# Waite's recombination law for Frenkel pairs: comments in the margin

**The statement under comment.** Electron irradiation of a germanium crystal is modelled as the creation of vacancies and self-interstitials in equal numbers. Interstitials (A) and vacancies (B) are neutral, diffuse with constant isotropic diffusivities $D_A$ and $D_B$, and annihilate when their separation first reaches the recombination radius $r_0$. Put $D=D_A+D_B$. Concentrations $C$ are numbers per volume, and the rate coefficient $k$ is defined by $dC_A/dt=dC_B/dt=-kC_AC_B$. An isolated pair created at separation $r>r_0$ survives to time $t$ with probability

$$S(r,t)=1-\frac{r_0}{r}\,\mathrm{erfc}\frac{r-r_0}{\sqrt{4Dt}} .\tag{1}$$

Defects placed at random recombine with

$$k(t)=4\pi r_0D\left[1+\frac{r_0}{\sqrt{\pi Dt}}\right],\tag{2}$$

and for $C_A=C_B=C$, with $C=C_0$ at $t=0$,

$$\frac1C-\frac1{C_0}=4\pi r_0D\left[t+2r_0\sqrt{\frac{t}{\pi D}}\right].\tag{3}$$

Here $\mathrm{erfc}\,z=1-\mathrm{erf}\,z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-u^2}du$.

**At "$C=C_0$ at $t=0$".** Random placement puts some A inside the radius $r_0$ of some B. Those pairs annihilate at once, and $C_0$ counts what is left after that. The initial separations are therefore uniform outside $r_0$ and absent inside it.

## First derivation: density of pairs and its flux

**At "$D=D_A+D_B$".** The joint probability density $P(\mathbf x_A,\mathbf x_B,t)$ of one A and one B obeys $\partial_tP=D_A\nabla_A^2P+D_B\nabla_B^2P$. Introduce

$$\mathbf s=\mathbf x_B-\mathbf x_A,\qquad \mathbf X=\frac{D_B\mathbf x_A+D_A\mathbf x_B}{D}.$$

Then $\nabla_A=-\nabla_s+(D_B/D)\nabla_X$ and $\nabla_B=\nabla_s+(D_A/D)\nabla_X$. The mixed terms are $-2D_AD_B/D$ and $+2D_AD_B/D$ times $\nabla_s\cdot\nabla_X$, and they cancel:

$$\partial_tP=D\,\nabla_s^2P+\frac{D_AD_B}{D}\nabla_X^2P .$$

The absorbing condition at $|\mathbf s|=r_0$ does not contain $\mathbf X$. Integration over $\mathbf X$ therefore leaves a diffusion equation in $\mathbf s$ alone, with diffusivity $D$.

**At "the pair survives".** By symmetry the survival probability depends on the initial distance alone, so the starting point may be spread evenly over a sphere of radius $r$. The density $p(s,t)$ of separations is then spherically symmetric, and $w=sp$ obeys the one-dimensional equation

$$\partial_tw=D\,\partial_s^2w,\qquad w(r_0,t)=0,\qquad w(s,0)=\frac{\delta(s-r)}{4\pi r}.$$

Measure distances from the absorbing surface: $x=s-r_0$ and $y=r-r_0$. With $G(x)=(4\pi Dt)^{-1/2}e^{-x^2/4Dt}$, a negative image at $-y$ meets the boundary condition:

$$w=\frac{1}{4\pi r}\left[G(x-y)-G(x+y)\right].$$

Survival is the integral of $p$ over the space outside $r_0$:

$$S=\int_{r_0}^\infty4\pi s^2p\,ds=\frac1r\int_0^\infty(r_0+x)\left[G(x-y)-G(x+y)\right]dx .$$

The part with $r_0$ gives $r_0\,\mathrm{erf}(y/\sqrt{4Dt})$. In the part with $x$, the substitution $x\to-x$ in the image term turns the two half-line integrals into one over the whole line, $\int_{-\infty}^{\infty}xG(x-y)\,dx=y$. Hence

$$S=\frac{y+r_0\,\mathrm{erf}(y/\sqrt{4Dt})}{r},$$

and $y=r-r_0$ turns this into (1).

**At "random pairs": where does the law $kC_AC_B$ come from?** Let $\rho(s,t)$ be the density of A–B pairs at separation $s$, counted per volume for each partner. It changes by relative diffusion, and it also falls because a member of the pair may recombine with a third defect. Each A disappears at the mean rate $kC_B$ and each B at the mean rate $kC_A$. The closure assumption is that these mean rates apply at every separation:

$$\partial_t\rho=D\nabla^2\rho-k(C_A+C_B)\rho .\tag{4}$$

Write $\rho=C_AC_B\,g(s,t)$. The definition of $k$ gives $d(C_AC_B)/dt=-k(C_A+C_B)C_AC_B$, which cancels the loss term. What remains is

$$\partial_tg=D\nabla^2g,\quad g(r_0,t)=0,\quad g(\infty,t)=1,\quad g(s,0)=1\ \text{for}\ s>r_0 .$$

The depletion of the concentrations has dropped out of the equation for $g$. This is why $k(t)$ contains no concentration.

**At "$k(t)$".** The product $sg$ obeys the one-dimensional diffusion equation, vanishes at $x=0$, and starts as $r_0+x$. The piece $x$ is stationary and already vanishes at the surface. The constant piece $r_0$ evolves into $r_0\,\mathrm{erf}(x/\sqrt{4Dt})$. Therefore

$$g(s,t)=\frac{x+r_0\,\mathrm{erf}(x/\sqrt{4Dt})}{s}.$$

Pairs are lost through the sphere $s=r_0$ at the rate $4\pi r_0^2D\,\partial_s\rho$ per volume, so $k=4\pi r_0^2D\,\partial_sg$ at $s=r_0$. Since $sg$ vanishes there, $\partial_sg$ equals the slope of $sg$ divided by $r_0$:

$$\partial_sg\big|_{r_0}=\frac1{r_0}\left[1+\frac{r_0}{\sqrt{\pi Dt}}\right].$$

Multiplication by $4\pi r_0^2D$ gives (2).

**At "for equal concentrations".** From $dC/dt=-kC^2$ follows $d(1/C)/dt=k$. The integral of $t^{-1/2}$ from zero is $2t^{1/2}$, and this is the source of the factor 2 in (3). The rate coefficient diverges at $t=0$ because $g$ starts with a step at $r_0$, yet the amount recombined stays finite because $t^{-1/2}$ is integrable.

## Second derivation: first-passage times and a swept volume

This route starts afresh. It uses neither a density of separations nor a flux.

**At "$D$", once more.** In a short time $\delta t$ the displacements of A and B are independent, with variances $2D_A\delta t$ and $2D_B\delta t$ along each axis. The variance of their difference is the sum, $2D\,\delta t$.

**At "first reaches $r_0$".** Let $T$ be the time at which a pair started at separation $r$ first reaches $r_0$, with $T=\infty$ if it never does. For $q>0$ define $\varphi(r)=\langle e^{-qT}\rangle$, so that pairs which never meet contribute zero. Follow the pair through its first short step $\boldsymbol\Delta$:

$$\varphi(\mathbf r)=e^{-q\,\delta t}\langle\varphi(\mathbf r+\boldsymbol\Delta)\rangle=(1-q\,\delta t)\left(\varphi+D\,\delta t\,\nabla^2\varphi\right)+o(\delta t).$$

The terms of order $\delta t$ give $D\nabla^2\varphi=q\varphi$. A pair started at $r_0$ has $T=0$, so $\varphi(r_0)=1$. The chance of reaching $r_0$ within any fixed time tends to zero as $r\to\infty$, so $\varphi\to0$ there. Since $r\varphi$ obeys $(r\varphi)''=(q/D)\,r\varphi$, the solution is

$$\varphi(r)=\frac{r_0}{r}\,e^{-(r-r_0)\sqrt{q/D}} .\tag{5}$$

**At "erfc": inverting the transform without a table.** Let $F(r,t)$ be the probability that $T\le t$. Integration by parts shows that its Laplace transform is $\varphi/q$. Consider

$$J(a)=\int_0^\infty e^{-qt}\,\mathrm{erfc}\frac{a}{2\sqrt t}\,dt .$$

The function $\mathrm{erfc}(a/2\sqrt t)$ satisfies $\partial_a^2=\partial_t$ and vanishes as $t\to0$ for $a>0$. Integration by parts in $t$ then gives $J''=qJ$. With $J(0)=1/q$ and $J$ bounded, $J=e^{-a\sqrt q}/q$. Choose $a=(r-r_0)/\sqrt D$ and compare with (5). Continuous functions with the same Laplace transform coincide, hence

$$F(r,t)=\frac{r_0}{r}\,\mathrm{erfc}\frac{r-r_0}{\sqrt{4Dt}},\qquad S=1-F,$$

which is (1).

**At "random pairs", by counting arrivals.** Fix one A. The B defects start around it as a Poisson distribution of density $C_{B0}$ outside $r_0$. If no B were lost elsewhere, the mean number that had reached A by time $t$ would be $C_{B0}V(t)$, with

$$V(t)=\int_{r_0}^\infty4\pi r^2F(r,t)\,dr .\tag{6}$$

Some B have already recombined with other A. Assume that the fraction still present, $C_B(t)/C_{B0}$, does not depend on where a B started or on its path relative to the chosen A. Assume also that the arrivals of different B are independent. The arrivals then form a Poisson process, and a surviving A recombines at the rate

$$\frac{C_B}{C_{B0}}\,C_{B0}\frac{dV}{dt}=C_B\frac{dV}{dt}.$$

Comparison with the definition of $k$ gives $k=dV/dt$.

**At "$1/C-1/C_0$".** For equal concentrations $d(1/C)/dt=dV/dt$, and $V(0)=0$, so $1/C-1/C_0=V(t)$. The left side of (3) is a volume. To evaluate it, put $r=r_0+z\sqrt{4Dt}$ in (6):

$$V=4\pi r_0\left[r_0\sqrt{4Dt}\int_0^\infty\mathrm{erfc}\,z\,dz+4Dt\int_0^\infty z\,\mathrm{erfc}\,z\,dz\right].$$

The integrals are $1/\sqrt\pi$ and $1/4$, so

$$V=4\pi r_0\left[Dt+2r_0\sqrt{\frac{Dt}{\pi}}\right],$$

which is (3). Its time derivative is (2). The order is the reverse of the first derivation: the integrated law comes first and the rate coefficient follows from it.

## Comments on using the result

**At "survives".** For $t\to\infty$ the error function in $S$ may be replaced by its leading term, which gives

$$S\simeq1-\frac{r_0}{r}+\frac{r_0}{r}\,\frac{r-r_0}{\sqrt{\pi Dt}} .$$

The escaping fraction $1-r_0/r$ contains no diffusivity. The diffusivity sets the time scale on which this fraction is approached.

**At the two terms of (3).** They are equal at $t_\times=4r_0^2/(\pi D)$. The two terms of (2) are equal four times earlier, at $r_0^2/(\pi D)$.

**Numbers for a model crystal.** Take assumed values $D_A=$ 9 × 10⁻¹⁵ cm²/s, $D_B=$ 10⁻¹⁵ cm²/s and $r_0=$ 1 nm. Then $t_\times=$ 1.27 s, and the long-time rate coefficient $4\pi r_0D$ is 1.26 × 10⁻²⁰ cm³/s. Let random defects start at $C_0=$ 10¹⁸ cm⁻³ and wait 100 s:

| quantity | value |
|---|---|
| $C/C_0$ from (3) | 0.417 |
| $C/C_0$ with the square-root term dropped | 0.443 |
| $S$ of an isolated pair, assumed $r=$ 3 nm | 0.704 |
| its limit $1-r_0/r$ | 0.667 |

**At "correlated": why (1) is not obtained by feeding (4) with correlated pairs.** Suppose each A has its own partner at a separation drawn from a density $h(r)$ with $\int4\pi r^2h\,dr=1$, on top of a random background. The initial condition becomes $g=1+h/C_0$. The equation for $g$ is linear, so the flux gains a term, and integration gives

$$\frac1C-\frac1{C_0}=V(t)+\frac{\langle F\rangle}{C_0},$$

where $\langle F\rangle$ is the average of $F$ over $h$. For $C_0\to0$ at fixed $t$ this yields $C/C_0=1/(1+\langle F\rangle)$, whereas isolated pairs survive with probability $1-\langle F\rangle$. Since $(1+\langle F\rangle)(1-\langle F\rangle)=1-\langle F\rangle^2$, the closure gives too many survivors whenever $\langle F\rangle>0$. For the isolated pair in the table it would give 0.772 in place of 0.704. The fault lies in the loss term of (4): $k$ now includes recombination with the pair's own partner, and (4) books it as a loss to third defects. Equation (1) therefore belongs to isolated pairs, and (2) and (3) to random ones.

The survival of an isolated pair levels off towards $1-r_0/r$, with the closure's prediction for the same pair lying above it, while random defects keep recombining towards zero. The surviving fractions are plotted against time for $D=$ 1.00 × 10⁻¹⁴ cm²/s and $r_0=$ 1 nm, with $r=$ 3 nm for the isolated pair and $C_0=$ 10¹⁸ cm⁻³ for the random defects.

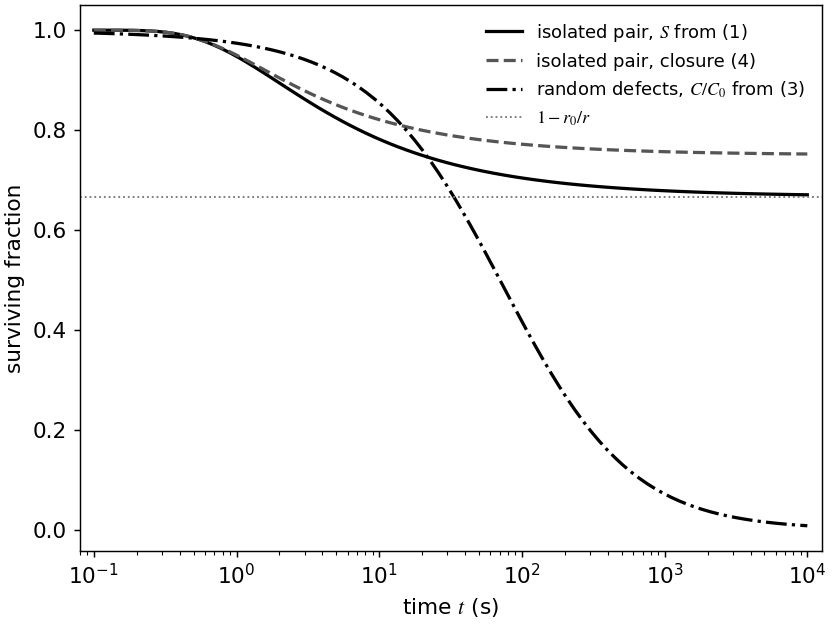

## What each route assumes

**Both routes.** The crystal is an unbounded isotropic continuum. $D_A$ and $D_B$ are constant, the defects exert no force on each other beyond $r_0$, and recombination is certain at $r_0$. There are no other sinks, and no defects are created after $t=0$. Equation (1) further requires that no third defect interferes.

**The first route.** For random defects it needs a uniform initial pair density outside $r_0$ and the closure (4), in which losses to third defects occur at the mean rate whatever the separation. It makes no separate statement about the distribution of arrival times at one defect.

**The second route.** It needs a Poisson distribution of starting points, independent arrivals, and a surviving fraction of B that is the same for all starting points and paths. In return it needs no equation for the pair density.

**Where the two closures meet.** Apply the second route's surviving fraction to both members of a pair. The pair then escapes third defects with probability $C_AC_B/(C_{A0}C_{B0})$. The logarithmic time derivative of this product is $-k(C_A+C_B)$, which is the loss rate in (4). The derivations differ in their mathematics, from images and fluxes to first-passage times and volumes, but they share this mean-field treatment of third defects.